# Rectified displacement in nonlinear phononics: a forbidden cubic term

## Setting and conventions

The system is a model memory-oxide film whose crystal structure has an inversion centre. Two nondegenerate zone-centre modes are kept:

- $Q_{IR}$ is the infrared-active mode. It couples linearly to a uniform electric field, so it is odd under inversion.
- $Q_R$ is a Raman-active mode, even under inversion.

Both are mass-weighted coordinates in $\sqrt{\mathrm{amu}}$ Å, and $V$ is the model energy per unit cell. The model keeps the harmonic terms and the mixed cubic terms that symmetry allows, and sets the coefficient of $Q_R^3$ to zero. $\Omega_{IR}$ and $\Omega_R$ are angular frequencies with $\Omega_{IR}\gg\Omega_R$.

A static bias and an oscillating field hold the infrared mode in the prescribed motion

$$Q_{IR}(t)=Q_b+Q_0\cos\omega t .$$

The question is how far the oscillating part shifts the mean of $Q_R$ at fixed $Q_b$. Call this shift $\Delta X$.

## Wrong attempt (do not use)

**This section contains an error and ends in a wrong answer.**

"Two modes can couple through both mixed cubic products, so I keep both:

$$V=\tfrac12\Omega_{IR}^2Q_{IR}^2+\tfrac12\Omega_R^2Q_R^2-g\,Q_RQ_{IR}^2-f\,Q_{IR}Q_R^2. \tag{W1}$$

The equation of motion of the Raman mode is

$$\ddot Q_R+(\Omega_R^2-2fQ_{IR})\,Q_R=g\,Q_{IR}^2. \tag{W2}$$

Since $\Omega_{IR}\gg\Omega_R$, I replace $Q_R$ by its mean $X$ and average over one period of the drive. With $\langle Q_{IR}\rangle=Q_b$ and $\langle Q_{IR}^2\rangle=Q_b^2+Q_0^2/2$,

$$(\Omega_R^2-2fQ_b)\,X=g\left(Q_b^2+\tfrac12Q_0^2\right). \tag{W3}$$

Subtracting the value at $Q_0=0$ leaves

$$\Delta X_{\text{wrong}}=\frac{gQ_0^2}{2(\Omega_R^2-2fQ_b)}. \tag{W4}$$

The bias therefore tunes the rectified displacement, and its polarity decides whether the displacement grows or shrinks."

## The symptom

Reverse the bias in (W4). For $f\neq0$ the answer changes:

$$\frac{\Delta X_{\text{wrong}}(+Q_b)}{\Delta X_{\text{wrong}}(-Q_b)}=\frac{\Omega_R^2+2fQ_b}{\Omega_R^2-2fQ_b}\neq1 .$$

Inversion forbids this. It maps the crystal onto itself and turns the prescribed motion into

$$-Q_b-Q_0\cos\omega t=-Q_b+Q_0\cos(\omega t+\pi).$$

This is the motion with reversed bias and a drive displaced by half a period. The displacement in time leaves a period average unchanged, and inversion leaves $Q_R$ unchanged. Both polarities must therefore give the same $\Delta X$.

## The faulty line

The fault is in (W1), in the term $-f\,Q_{IR}Q_R^2$. Under inversion $Q_{IR}\to-Q_{IR}$ and $Q_R\to Q_R$, so

$$V(-Q_{IR},Q_R)-V(Q_{IR},Q_R)=2f\,Q_{IR}Q_R^2 .$$

The energy of a centrosymmetric crystal must not change, hence $f=0$.

The surviving term $-g\,Q_RQ_{IR}^2$ restricts the partner mode further. Each symmetry operation multiplies a real nondegenerate coordinate by $+1$ or $-1$, so $Q_{IR}^2$ is invariant under all of them. The product $Q_RQ_{IR}^2$ is then invariant if and only if $Q_R$ is itself invariant. The partner must be totally symmetric, an $A_g$ mode (written $A_{1g}$ in some point groups).

## Mended derivation

With $f=0$,

$$V=\tfrac12\Omega_{IR}^2Q_{IR}^2+\tfrac12\Omega_R^2Q_R^2-g\,Q_RQ_{IR}^2,$$

$$\ddot Q_R+\Omega_R^2Q_R=g\,Q_{IR}^2 .$$

The square of the prescribed motion is

$$Q_{IR}^2=Q_b^2+\tfrac12Q_0^2+2Q_bQ_0\cos\omega t+\tfrac12Q_0^2\cos2\omega t .$$

The equation for $Q_R$ is linear, so each part of the force can be treated separately. The periodic solution is

$$Q_R=g\left[\frac{Q_b^2+Q_0^2/2}{\Omega_R^2}+\frac{2Q_bQ_0\cos\omega t}{\Omega_R^2-\omega^2}+\frac{Q_0^2\cos2\omega t}{2(\Omega_R^2-4\omega^2)}\right].$$

For $\omega$ near $\Omega_{IR}\gg\Omega_R$ the oscillating terms have large denominators, and the constant term remains as the slow displacement. A damping force $-\gamma\dot Q_R$ leaves the mean unchanged, because $\dot Q_R$ averages to zero in a periodic state.

Subtracting the static value at $Q_0=0$ gives the result:

$$\boxed{\Delta X=\frac{gQ_0^2}{2\Omega_R^2}}$$

Three consequences follow.

- **Fixed sign.** $\Delta X$ has the sign of $g$, whatever the sign or phase of the drive and the polarity of the bias.
- **Linear in intensity.** To lowest order in $g$ the infrared mode responds linearly to the oscillating field. Then $Q_0$ is proportional to the field amplitude, and $\Delta X$ to the intensity.
- **Shifted infrared frequency.** The force on the infrared mode is $-\partial V/\partial Q_{IR}=-(\Omega_{IR}^2-2gQ_R)Q_{IR}$. A displaced $Q_R$ thus changes $\Omega_{IR}^2$ by $-2gQ_R$, a softening when $gQ_R>0$.

## Size of the error

All parameters of the model film are assumed:

| Quantity | Assumed value |
|---|---|
| $\Omega_{IR}/2\pi$ | 18 THz |
| $\Omega_R/2\pi$ | 4 THz |
| $g$ | 40 meV/(amu$^{3/2}$ Å$^3$) |
| $f$, in the wrong attempt | 60 meV/(amu$^{3/2}$ Å$^3$) |
| $Q_0$ | 0.5 $\sqrt{\mathrm{amu}}$ Å |
| $Q_b$ | 0.1 $\sqrt{\mathrm{amu}}$ Å |

The drive frequency is set to $\omega=\Omega_{IR}$. The displacements caused by the drive are:

| Bias | Wrong $\Delta X$ ($\sqrt{\mathrm{amu}}$ Å) | Correct $\Delta X$ ($\sqrt{\mathrm{amu}}$ Å) | Error of the attempt |
|---|---|---|---|
| $+Q_b$ | 0.0935 | 0.0764 | too large by 22.4 % |
| $-Q_b$ | 0.0645 | 0.0764 | too small by 15.5 % |

The wrong attempt thus predicts a ratio of 1.45 between the two polarities, where symmetry demands 1. At $Q_b=0$ formula (W4) agrees with the correct result, so a check without bias does not reveal the slip.

The correct $\Delta X$ is a horizontal line, the same for both polarities, whereas the wrong one rises steadily with $Q_b$ and crosses it at zero bias. Both are plotted against the bias at fixed $Q_0=$ 0.5 $\sqrt{\mathrm{amu}}$ Å and $\Omega_R/2\pi=$ 4 THz, with $g$ and $f$ as in the table of assumed values.

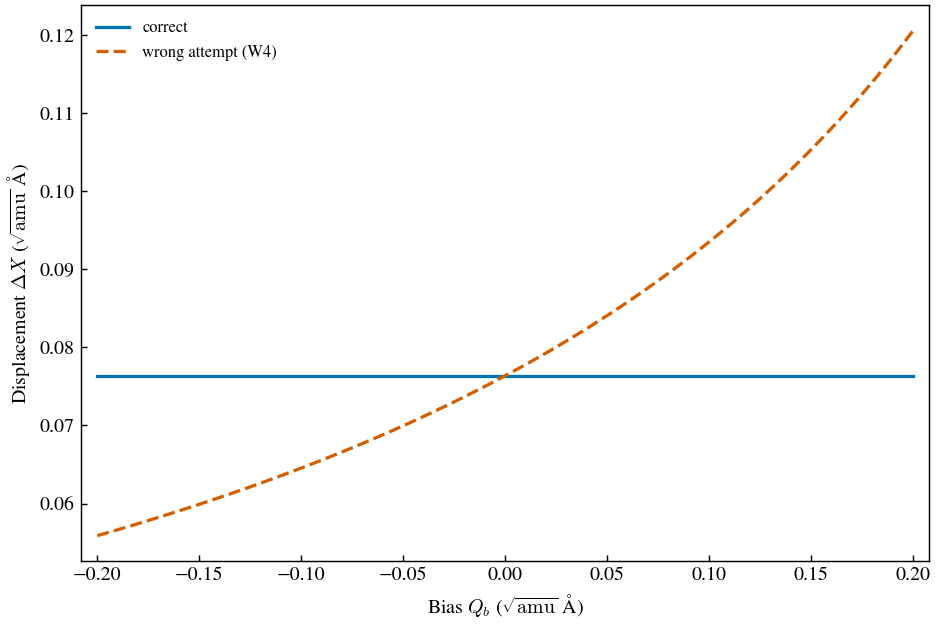

In the mended solution the amplitudes of the two oscillating terms add up to 5.0 % of the mean of $Q_R$. That mean, bias part included, lowers the infrared frequency $\Omega_{IR}/2\pi$ by 45 GHz.

## When the term is allowed: two $A_1$ modes

Suppose the model crystal instead has a polar equilibrium at $Q_{IR}=P\neq0$, and write $Q_{IR}=P+q$. The symmetry operations that remain are those that leave $Q_{IR}$ unchanged. Both $q$ and $Q_R$ are invariant under them, so both are $A_1$ coordinates, and $q\,Q_R^2$ is allowed.

Its coefficient can come from a fourth-order term that the centrosymmetric parent structure permits:

$$-\tfrac12\eta\,Q_{IR}^2Q_R^2=-\tfrac12\eta P^2Q_R^2-\eta P\,q\,Q_R^2-\tfrac12\eta\,q^2Q_R^2 .$$

This term supplies $f=\eta P$. The coefficient vanishes with the polar displacement and changes sign when the polarisation is reversed, as inversion of the parent structure requires.

Before writing a cubic coupling, therefore, fix the equilibrium structure about which $V$ is expanded, and apply each of its symmetry operations to the term.